\section*{The Anand stress--strain curve at constant rate and temperature}

The Anand model gives a solder one internal variable, the deformation resistance $s$, which has the unit of stress. Two laws govern it: a flow law that ties stress, resistance and plastic strain rate together, and an evolution law that says how the resistance grows as the solder deforms. At constant plastic strain rate and constant temperature the two laws combine into one differential equation for the stress, and that equation has a closed solution. You will build the solution in steps. At each stop, cover the lines below it and write down your own prediction first.

\subsection*{Premises and conventions}

The load is uniaxial tension that never reverses. The stress $\sigma$ is positive, and $\epsilon$ denotes the plastic strain alone, without the elastic part. It is counted from the start of plastic flow, so $\epsilon=0$ when $s=s_0$. The plastic strain rate $r=d\epsilon/dt>0$ and the absolute temperature $T$ are both constant. The flow law is
\begin{equation}
r=A\,e^{-\Theta/T}\left[\sinh\left(\frac{\xi\sigma}{s}\right)\right]^{1/m},
\label{flow}
\end{equation}
where $A$ is a rate constant, $\Theta=Q/R$ is the activation energy divided by the gas constant, and $\xi$ and $m$ are positive numbers. The evolution law is
\begin{equation}
\frac{ds}{dt}=h_0\left|1-\frac{s}{s_*}\right|^{a}\mathrm{sgn}\left(1-\frac{s}{s_*}\right)r ,
\label{evol}
\end{equation}
with a constant $h_0>0$ and an exponent $a>1$. The saturation resistance is
\begin{equation}
s_*=\hat s\,Z^{n},\qquad Z=\frac{r}{A}\,e^{\Theta/T},
\label{sat}
\end{equation}
with $\hat s>0$ and $n>0$. The quantity $Z$ is a dimensionless rate corrected for temperature. The last premise is that the solder starts below saturation, $0<s_0<s_*$.

\subsection*{Step 1: stress is proportional to resistance}

\textbf{Stop and predict.} The left side of the flow law is constant during the test, while $\sigma$ and $s$ both change. What must stay constant on the right side?

The prefactor $A\,e^{-\Theta/T}$ is constant because $T$ is. The hyperbolic sine must therefore be constant too. Divide equation (\ref{flow}) by the prefactor and raise both sides to the power $m$:
\begin{equation}
\sinh\left(\frac{\xi\sigma}{s}\right)=Z^{m}.
\end{equation}
The hyperbolic sine increases strictly, so it takes the value $Z^m$ at one argument and no other. Applying the inverse function gives
\begin{equation}
\sigma=c\,s,\qquad c=\frac{1}{\xi}\,\mathrm{arsinh}\left(Z^{m}\right).
\label{prop}
\end{equation}
The factor $c$ contains $r$ and $T$ but neither $s$ nor $\epsilon$. It is a constant of the test. Every statement about the resistance can now be turned into a statement about the stress by multiplying by $c$. In particular, the stress starts at $\sigma_0=c s_0$, and the stress that belongs to the saturation resistance is $\sigma_*=c s_*$.

\subsection*{Step 2: remove time}

\textbf{Stop and predict.} The evolution law contains time, but the curve you want relates stress to strain. Which quantity should you divide by, and what happens to $r$?

By the chain rule, $ds/dt=(ds/d\epsilon)(d\epsilon/dt)=r\,ds/d\epsilon$. Put this into equation (\ref{evol}) and divide by $r$, which is positive. As long as $s<s_*$, the sign function equals one and the absolute value bars can be dropped:
\begin{equation}
\frac{ds}{d\epsilon}=h_0\left(1-\frac{s}{s_*}\right)^{a}.
\label{sode}
\end{equation}
The rate has vanished as an explicit factor. It remains inside $s_*$, which is constant because $Z$ is constant. The condition $s<s_*$ holds at the start by premise. That it continues to hold will be proved in Step 5.

\subsection*{Step 3: write the equation for stress}

\textbf{Stop and predict.} Multiply equation (\ref{sode}) by $c$. Does a factor $c$ also appear inside the bracket?

On the left, $c\,ds/d\epsilon=d\sigma/d\epsilon$, since $c$ is constant. Inside the bracket the resistance appears as a ratio, and
\begin{equation}
\frac{s}{s_*}=\frac{c s}{c s_*}=\frac{\sigma}{\sigma_*}.
\end{equation}
The factor cancels there and survives in front:
\begin{equation}
\frac{d\sigma}{d\epsilon}=c\,h_0\left(1-\frac{\sigma}{\sigma_*}\right)^{a}.
\label{stressode}
\end{equation}
This is the hardening slope. It is positive below saturation, and it decreases as $\sigma$ approaches $\sigma_*$.

\subsection*{Step 4: use the gap as the variable}

\textbf{Stop and predict.} The right side depends on how far the stress lies below $\sigma_*$. Which new variable turns it into a plain power?

Choose the gap
\begin{equation}
u=\sigma_*-\sigma,\qquad u_0=\sigma_*-c s_0>0 .
\end{equation}
Then $1-\sigma/\sigma_*=u/\sigma_*$. Since $\sigma_*$ is constant, $du/d\epsilon=-d\sigma/d\epsilon$. Equation (\ref{stressode}) becomes
\begin{equation}
\frac{du}{d\epsilon}=-c\,h_0\,\sigma_*^{-a}\,u^{a}.
\label{gapode}
\end{equation}
The minus sign says that the gap closes while the stress rises.

\subsection*{Step 5: separate and integrate}

\textbf{Stop and predict.} Divide by $u^a$ and integrate from the start of flow. Will $u^{1-a}$ grow or shrink with strain?

While $u>0$, division by $u^a$ is allowed. Integrate from strain zero, where the gap is $u_0$, to strain $\epsilon$, where it is $u$:
\begin{equation}
\int_{u_0}^{u}v^{-a}\,dv=-c\,h_0\,\sigma_*^{-a}\int_0^{\epsilon}d\epsilon' .
\end{equation}
Because $a\neq1$, the power rule gives
\begin{equation}
\frac{u^{1-a}-u_0^{1-a}}{1-a}=-c\,h_0\,\sigma_*^{-a}\,\epsilon .
\end{equation}
Multiply by $1-a$. The product of this factor with the minus sign is $a-1$, so
\begin{equation}
u^{1-a}=u_0^{1-a}+(a-1)\,c\,h_0\,\sigma_*^{-a}\,\epsilon .
\label{power}
\end{equation}
The right side grows with strain. The exponent $1-a$ is negative, so a growing $u^{1-a}$ means a shrinking $u$, in agreement with equation (\ref{gapode}).

Now settle the open condition. Suppose the gap first reached zero at some finite strain $\epsilon_1$. For all smaller strains equation (\ref{power}) would hold, and its right side would stay below a finite bound. The gap would then stay above a positive bound as $\epsilon$ approached $\epsilon_1$. Since $u$ is continuous, it could not be zero at $\epsilon_1$. This contradiction shows that $u>0$, and hence $s<s_*$, at every finite strain.

\subsection*{Step 6: the closed curve}

\textbf{Stop and predict.} Which power isolates $u$, and what must you then do to recover the stress?

Both sides of equation (\ref{power}) are positive. Raise them to the power $1/(1-a)$ and subtract the gap from $\sigma_*$:
\begin{equation}
\sigma(\epsilon)=\sigma_*-\left[(\sigma_*-c s_0)^{1-a}+(a-1)\,c\,h_0\,\sigma_*^{-a}\,\epsilon\right]^{1/(1-a)} .
\label{result}
\end{equation}
This is the stress--strain curve of the Anand model under the stated premises.

Test it at the start. With $\epsilon=0$ the bracket is $u_0^{1-a}$, its power is $u_0$, and the stress is $\sigma_*-u_0=c s_0$, as required. At the other end, the bracket grows without bound as $\epsilon\to\infty$. Its negative power tends to zero, so $\sigma\to\sigma_*$.

To test the slope, call the bracket $B$. Differentiation gives
\begin{equation}
\frac{d\sigma}{d\epsilon}=-\frac{1}{1-a}\,B^{1/(1-a)-1}\,(a-1)\,c\,h_0\,\sigma_*^{-a}
=c\,h_0\,\sigma_*^{-a}B^{a/(1-a)} .
\end{equation}
Here $1/(1-a)-1=a/(1-a)$ was used. Since $B^{1/(1-a)}=u$, the last factor is $u^a$, and the slope equals $c h_0(u/\sigma_*)^a$. That is equation (\ref{stressode}) again.

\subsection*{Step 7: find the strain scale}

\textbf{Stop and predict.} If you measure the gap in units of $\sigma_*$, does the curve still contain $c$?

Define $y=u/\sigma_*=1-\sigma/\sigma_*$ and $y_0=1-s_0/s_*$. Multiply equation (\ref{power}) by $\sigma_*^{a-1}$. The coefficient of $\epsilon$ becomes $(a-1)c h_0/\sigma_*$, and $c/\sigma_*=1/s_*$. Therefore
\begin{equation}
y=\left[y_0^{1-a}+(a-1)\frac{h_0}{s_*}\,\epsilon\right]^{1/(1-a)},\qquad \sigma=\sigma_*(1-y).
\label{scaled}
\end{equation}
The factor $c$ has cancelled from $y$. It sets the height of the stress curve through $\sigma_*$, while $h_0$, $s_*$, $s_0$ and $a$ set its shape. This form is convenient for calculation because each term in the bracket is dimensionless.

Taking $y_0^{1-a}$ out of the bracket displays a single strain scale:
\begin{equation}
\frac{u}{u_0}=\left(1+\frac{\epsilon}{\epsilon_c}\right)^{-1/(a-1)},\qquad
\epsilon_c=\frac{s_*\,y_0^{1-a}}{(a-1)h_0}.
\label{scale}
\end{equation}

\textbf{Stop and predict.} At what strain has half of the initial gap closed?

Set $u/u_0=1/2$ in equation (\ref{scale}). Raising both sides to the power $-(a-1)$ gives $1+\epsilon/\epsilon_c=2^{a-1}$, so
\begin{equation}
\epsilon_{1/2}=\epsilon_c\left(2^{a-1}-1\right).
\label{half}
\end{equation}

\subsection*{Step 8: see what the exponent does}

\textbf{Stop and predict.} Let $a$ approach one from above while $h_0$, $s_*$ and $s_0$ stay fixed. Which familiar function should replace the power law?

Put $\delta=a-1$. For small $\delta$, $y_0^{-\delta}=1-\delta\ln y_0+O(\delta^2)$. The logarithm of equation (\ref{scaled}) is then
\begin{equation}
\ln y=-\frac{1}{\delta}\ln\left[1+\delta\left(\frac{h_0\epsilon}{s_*}-\ln y_0\right)+O(\delta^2)\right].
\end{equation}
Since $\ln(1+x)=x+O(x^2)$, the limit $\delta\to0$ is $\ln y=\ln y_0-h_0\epsilon/s_*$, or
\begin{equation}
u=u_0\,e^{-h_0\epsilon/s_*}.
\end{equation}
The approach to saturation is exponential in this limit. For fixed $a>1$, equation (\ref{scale}) instead gives a gap proportional to $\epsilon^{-1/(a-1)}$ at strains far above $\epsilon_c$.

The premise $a>1$ also decides whether saturation is reached. If $0<a<1$, the integration in Step 5 still works while $u>0$, but the coefficient $(a-1)$ is negative. The right side of equation (\ref{power}) then falls to zero at the finite strain $s_*y_0^{1-a}/[(1-a)h_0]$. With $a>1$ no such strain exists.

\subsection*{Step 9: keep plastic and total strain apart}

\textbf{Stop and predict.} Suppose the solder also has a linear elastic strain $\sigma/E$ with constant modulus $E$. If the plastic rate is constant, is the total rate constant as well?

The total strain is $\epsilon_t=\epsilon+\sigma/E$. Its time derivative is
\begin{equation}
\frac{d\epsilon_t}{dt}=r\left(1+\frac{1}{E}\frac{d\sigma}{d\epsilon}\right).
\end{equation}
The hardening slope falls as the gap closes, so the total rate falls too and tends to $r$. A constant total rate is thus a different premise: it would make $r$, and with it $c$ and $s_*$, change along the curve. Equation (\ref{result}) belongs to constant plastic rate. To plot it against total strain, compute $\sigma$ at each $\epsilon$ and shift the point by $\sigma/E$.

\subsection*{Numerical illustration}

Take a model solder of the Sn-3.5Ag kind, where the number is the mass percentage of silver. It deforms at a plastic strain rate of 0.0001 per second and at 125 degrees Celsius, which is 398.15 K. The material parameters below are assumed, so the results belong to this model and are not measured properties of the alloy.

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value \\
\hline
$A$ & 20000 per second \\
$\Theta=Q/R$ & 9000 K \\
$\xi$ & 6 \\
$m$ & 0.2 \\
$\hat s$ & 70 MPa \\
$n$ & 0.02 \\
$h_0$ & 3000 MPa \\
$a$ & 1.8 \\
$s_0$ & 40 MPa
\end{tabular}
\end{center}

The task is to find the stress at a plastic strain of 0.05.

\textbf{Stop and predict.} In what order do you need $Z$, $c$, $s_*$ and $\sigma_*$?

Begin with $Z$, because the other three depend on it. Equation (\ref{sat}) gives $Z=$ 32.81 and $s_*=$ 75.06 MPa. The premise $s_0<s_*$ is satisfied. Equation (\ref{prop}) gives $c=$ 0.2414. The stress at the start of flow is therefore $c s_0=$ 9.654 MPa, and the saturation stress is $\sigma_*=c s_*=$ 18.12 MPa.

Next comes the scaled gap. Its initial value is $y_0=$ 0.4671. The two terms in the bracket of equation (\ref{scaled}) are
\begin{equation}
y_0^{1-a}=1.839,\qquad (a-1)\frac{h_0}{s_*}\,\epsilon=1.599.
\end{equation}
Their sum, raised to the power $1/(1-a)$, is $y=$ 0.2137.

\textbf{Stop and predict.} Has more or less than half of the initial gap closed at this strain?

Equations (\ref{scale}) and (\ref{half}) give $\epsilon_c=$ 0.0575 and $\epsilon_{1/2}=$ 0.0426. The chosen strain is larger than $\epsilon_{1/2}$, so more than half of the gap has closed. The stress follows from $\sigma=\sigma_*(1-y)$:
\begin{equation}
\sigma=14.2\ \mathrm{MPa}\quad\mathrm{at}\quad \epsilon=0.05.
\end{equation}
The hardening slope at this point, from equation (\ref{stressode}), is 45.0 MPa per unit plastic strain, compared with 184 MPa at the start of flow. At the given rate the model solder reaches this strain 500 s after plastic flow begins.

Compared with the exponential limit $a\to1$, the model solder with $a=$ 1.8 approaches saturation much more slowly. The figure shows the stress against plastic strain for both cases, at the same plastic strain rate of 0.0001 per second and temperature of 125 degrees Celsius and with all other parameters as in the table. Both curves start at $c s_0$, but the exponential one soon merges with the line at $\sigma_*$, while the power law still lies visibly below it at the right edge.

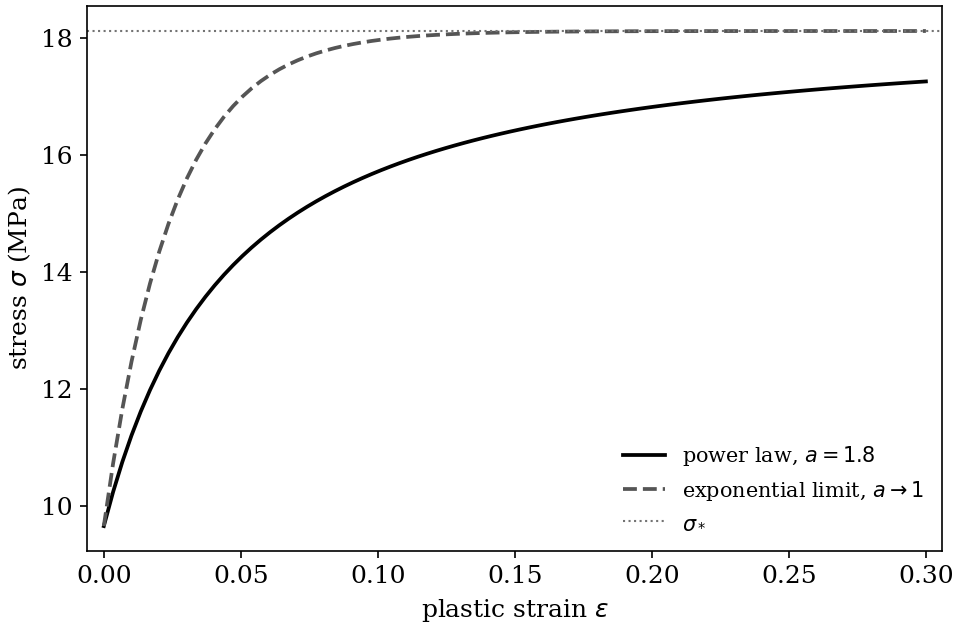

